Why does screened Coulomb scattering depend on a single variable t?

For an ion–atom potential V = (Z₁Z₂e²/r) φ(r/a), I keep meeting the cross-section in the form

dσ = πa² f(t^(1/2)) dt/(2t^(3/2)),

with t^(1/2) = ε sin(Θ/2) and ε = aEc/(Z₁Z₂e²). Energy and angle are independent, so how can one function of one variable describe both? Why does the sine appear, and how does f become 1/(2t^(1/2)) in the Rutherford limit? I would also like to see numbers for 100 keV Si on GaAs, with Ga and As taken separately.

Answer

To first order in the potential, the deflection is 1/ε times a function of b/a, where b is the impact parameter. The product of ε and the angle therefore fixes b, and b fixes the cross-section.

1. Premises and notation

A projectile of atomic number Z₁, mass M₁, speed v and laboratory energy E = M₁v²/2 strikes a free atom of atomic number Z₂ and mass M₂ at rest. The collision is classical, nonrelativistic and elastic. The potential is

V(r) = (Z₁Z₂e²/r) φ(r/a),

where a is the screening length and e² stands for q²/(4πε₀), with q the elementary charge and ε₀ the vacuum permittivity.

The screening function φ(x) is independent of energy. We take it to be positive, non-increasing and convex (φ″ ≥ 0), with φ(0) = 1, a finite slope at the origin and xφ″ bounded. The unscreened case φ = 1 meets these conditions.

The relative motion is that of one particle of reduced mass μ = M₁M₂/(M₁ + M₂), with energy

Ec = μv²/2 = E M₂/(M₁ + M₂).

Its deflection Θ is the scattering angle in the centre-of-mass frame. The reduced variables are

x = r/a,  β = b/a,  ε = aEc/(Z₁Z₂e²),  η = t^(1/2) = ε sin(Θ/2).

2. The full problem has two variables

Let θ be the polar angle of the relative position and τ the time. Conservation of angular momentum and of energy gives

dθ/dτ = vb/r²,  (dr/dτ)² = v²(1 − V/Ec − b²/r²).

Their ratio gives dθ/dr. The orbit is symmetric about the point of closest approach, so the total angle swept is twice the angle swept from that point to infinity, and Θ is π minus this total. Since V/Ec = φ(x)/(εx),

Θ = π − 2β ∫[x₀ to ∞] dx / (x² √(1 − φ(x)/(εx) − β²/x²)).  (1)

Here x₀ is the zero of the expression under the root. There is just one, because that expression increases with x from −∞ to 1.

Charges, masses and screening length have been absorbed, leaving Θ as a function of ε and β.

3. Small angles separate the two variables

We now add the premise that Θ ≪ 1 and keep the deflection to first order in V.

The final momentum perpendicular to the incident direction is μv sin Θ ≈ μvΘ. It equals the time integral of the perpendicular force. That force is already of first order in V, so the bending of the path and the change of speed affect the integral at second order. We may therefore integrate along the straight line r = √(b² + z²), with z = vτ.

The perpendicular force is −V′(r) b/r, so

Θ = (1/(μv²)) ∫[−∞ to ∞] (−V′(r)) (b/r) dz.

Differentiating the potential gives

−V′(r) = Z₁Z₂e² h(x)/(a²x²),  where h(x) = φ(x) − xφ′(x).

Put z = aζ and μv² = 2Ec. The integrand is even in ζ, and the resulting factor 2 cancels the 2 in 2Ec:

Θ = g(β)/ε,  g(β) = β ∫[0 to ∞] h(x) dζ/x³,  x = √(β² + ζ²).  (2)

The energy now stands in the prefactor 1/ε, and g is fixed by φ. Replacing Θ/2 by sin(Θ/2) changes it by a term of third order in Θ, which lies beyond the order kept. Hence

η = ε sin(Θ/2) = g(β)/2.  (3)

4. The relation can be inverted

Substitute ζ = β tan ψ in (2). Then x = β/cos ψ and dζ = β dψ/cos²ψ, so

g(β) = G(β)/β,  G(β) = ∫[0 to π/2] h(β/cos ψ) cos ψ dψ.  (4)

The premises on φ give h > 0, h(0) = 1 and h′ = −xφ″ ≤ 0. Because h′ is bounded, we may differentiate under the integral:

G′(β) = ∫[0 to π/2] h′(β/cos ψ) dψ.

Thus G(0) = 1, G is positive, and G′ is bounded and not positive. It follows that g = G/β falls strictly from ∞ to 0 as β runs from 0 to ∞.

Each η therefore belongs to one reduced impact parameter β(η). Small-angle collisions with the same value of ε sin(Θ/2) have the same b/a, whatever their separate energies and angles.

5. The cross-section

Impact parameters between b and b + db cover the area 2πb|db| = πa²|d(β²)|. Since β falls as η rises, the cross-section for an interval dη > 0 at fixed energy is

dσ = −πa² (d(β²)/dη) dη.

Define

f(η) = −η² d(β²)/dη,  (5)

so that dσ = πa² f(η) dη/η². From t = η² we have dt = 2η dη and t^(3/2) = η³, hence dη/η² = dt/(2t^(3/2)). This gives the result

dσ = πa² f(t^(1/2)) dt/(2t^(3/2)).  (6)

To evaluate f, use (3) in the form η = g/2 and dη/dβ = g′/2. Then d(β²)/dη = 4β/g′, and

f = −βg²/g′ = βG²/(G − βG′).  (7)

Equations (3) and (7) give the curve f(η) with β as parameter. Neither contains a charge, a mass or the energy, so all collision pairs with the same φ share this curve. For a screened potential the derivation covers Θ ≪ 1, that is η ≪ ε.

6. The Rutherford limit

Multiply (7) by 2η = G/β:

2ηf = G³/(G − βG′).  (8)

Large η means β → 0, a passage well inside the screening length. There G → 1, and βG′ → 0 because G′ is bounded. The right side of (8) tends to 1, so

f → 1/(2t^(1/2)) as t → ∞.  (9)

This limit is compatible with small angles when 1 ≪ η ≪ ε. Since G′ ≤ 0, equation (8) also gives 2ηf ≤ G² ≤ 1: within the first-order theory, screening cannot raise the cross-section above the Rutherford value at the same energy and angle.

7. Why the sine

At first order, Θ/2, sin(Θ/2) and tan(Θ/2) are interchangeable. To go beyond small angles, take the unscreened potential φ = 1, for which we can evaluate (1) at any angle.

Put k = 1/(2εβ) and u = k + β/x. The expression under the root becomes 1 + k² − u², and β dx/x² = −du. Therefore

Θ = π − 2 ∫[k to √(1 + k²)] du/√(1 + k² − u²) = 2 arcsin(k/√(1 + k²)).

This says tan(Θ/2) = 1/(2εβ). Using cot² = 1/sin² − 1,

β² = 1/(4η²) − 1/(4ε²).

With η defined through the sine, the remaining dependence on ε is an additive constant, which drops out of the derivative in (5). Hence f = 1/(2η) at all angles for the Coulomb potential.

The centre-of-mass solid angle is dΩ = 2π sin Θ dΘ = 4π dt/ε², so (6) can be written

dσ/dΩ = a²ε² f(η)/(8η³).

Inserting f = 1/(2η) gives Rutherford's formula,

dσ/dΩ = (Z₁Z₂e²/(4Ec))²/sin⁴(Θ/2).

The single form (6) thus covers both screened scattering at small angles and unscreened scattering at any angle. It would also do so with ε tan(Θ/2) taken as η, since then β² = 1/(4η²) and (5) again gives f = 1/(2η). The sine is chosen because it is proportional to the momentum transfer, which makes t proportional to the recoil energy at fixed E, as the next section shows.

8. In terms of the recoil energy

The target receives a momentum of magnitude 2μv sin(Θ/2). Its recoil energy is the square of this divided by 2M₂:

T = Tmax sin²(Θ/2),  Tmax = 4M₁M₂E/(M₁ + M₂)².

Consequently

t = ε²T/Tmax = a²M₂ET/(4M₁(Z₁Z₂e²)²).

For a given pair, t depends on E and T through their product. At fixed E we have dt/t = dT/T, and (6) becomes

dσ/dT = πa² f(η)/(2ηT).  (10)

9. Illustration: Si on GaAs at 100 keV

Treat Ga and As as separate free target atoms. Take Z₁ = 14 and M₁ = 28 amu for Si, Z₂ = 31 and M₂ = 69.7 amu for Ga, and Z₂ = 33 and M₂ = 74.9 amu for As.

For both pairs we assume the model screening function

φ(x) = Σ cᵢ exp(−dᵢx),

with assumed weights cᵢ = 0.35, 0.55, 0.1 and assumed decay constants dᵢ = 0.3, 1.2, 6. The weights are positive and sum to 1, so φ meets the premises. We also assume

a = 0.885 a₀/√(Z₁^(2/3) + Z₂^(2/3)),

where a₀ is the Bohr radius. The numbers below are results of this model.

Since (φ/x)′ = −h/x² and ∂x/∂β = β/x, equation (2) is equivalent to g = −(d/dβ) ∫[0 to ∞] (φ/x) dζ. With ζ = β sinh w, each exponential contributes to this integral the term

cᵢ ∫[0 to ∞] exp(−dᵢβ cosh w) dw = cᵢK₀(dᵢβ),

where Kₙ is the modified Bessel function of the second kind. The identities K₀′ = −K₁ and K₁′(y) = −K₀(y) − K₁(y)/y then give

g = Σ cᵢdᵢK₁(dᵢβ),  g′ = −Σ cᵢdᵢ²K₀(dᵢβ) − g/β.

The scales of the two collisions are:

Ga: a = 0.1183 Å, Ec = 71.3 keV, ε = 1.35, Tmax = 81.8 keV
As: a = 0.1167 Å, Ec = 72.8 keV, ε = 1.28, Tmax = 79.2 keV

Solving (3) for β and inserting it in (7) gives values common to both targets. The last entry, 2ηf, is the ratio of the cross-section to Rutherford's.

η = 0.02: β = 4.40, f = 0.355, 2ηf = 0.0142
η = 0.05: β = 2.82, f = 0.403, 2ηf = 0.0403
η = 0.1: β = 1.96, f = 0.420, 2ηf = 0.0839

Each target's own scales turn these into angles, recoil energies and, through (10), cross-sections. To test the first-order step, we also integrate (1) numerically at the same β and list the ratio ρ of the resulting ε sin(Θ/2) to η.

Si on Ga
η = 0.02: Θ = 1.70°, T = 17.9 eV, dσ/dT = 0.0217 Å²/eV, ρ = 0.985
η = 0.05: Θ = 4.24°, T = 112 eV, dσ/dT = 0.00158 Å²/eV, ρ = 0.966
η = 0.1: Θ = 8.49°, T = 449 eV, dσ/dT = 2.06 × 10⁻⁴ Å²/eV, ρ = 0.940

Si on As
η = 0.02: Θ = 1.79°, T = 19.4 eV, dσ/dT = 0.0195 Å²/eV, ρ = 0.984
η = 0.05: Θ = 4.49°, T = 121 eV, dσ/dT = 0.00142 Å²/eV, ρ = 0.964
η = 0.1: Θ = 8.98°, T = 486 eV, dσ/dT = 1.85 × 10⁻⁴ Å²/eV, ρ = 0.937

At equal η, the collision with As has the larger angle because its ε is smaller. In all six cases the full integral gives a value of ε sin(Θ/2) within a tenth of the first-order one, and the difference shrinks as the angle decreases. At each of the three reduced impact parameters, the full values for Ga and As agree with each other to better than one per cent.

The screened f(η) lies far below the Rutherford line 1/(2η) at small η, passes through a broad maximum and approaches that line from below as η grows. The points come from (3) and (7) for the model φ, with β as parameter, and are common to Ga and As. The vertical line marks ε = 1.35 for Si on Ga at 100 keV: this collision cannot reach larger η, and the first-order result applies to it only well to the left of the line.

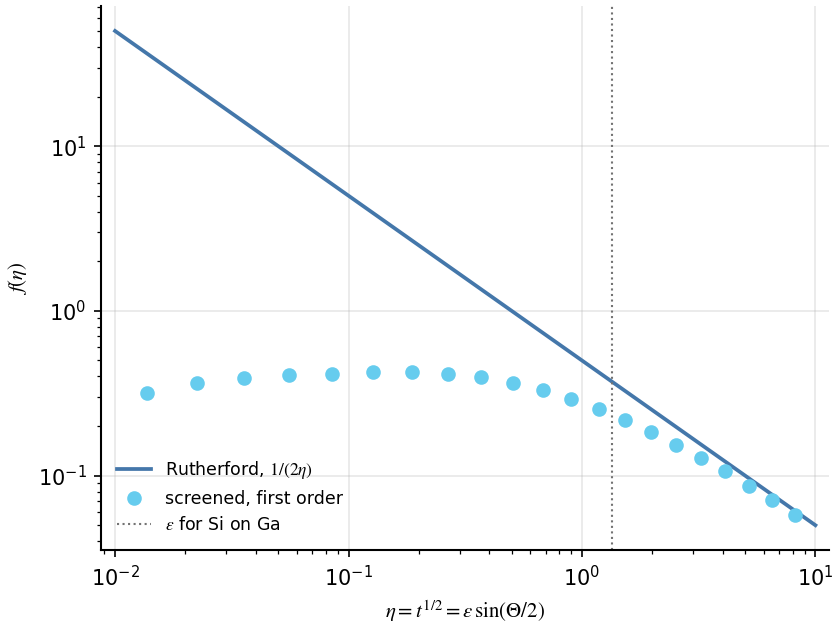

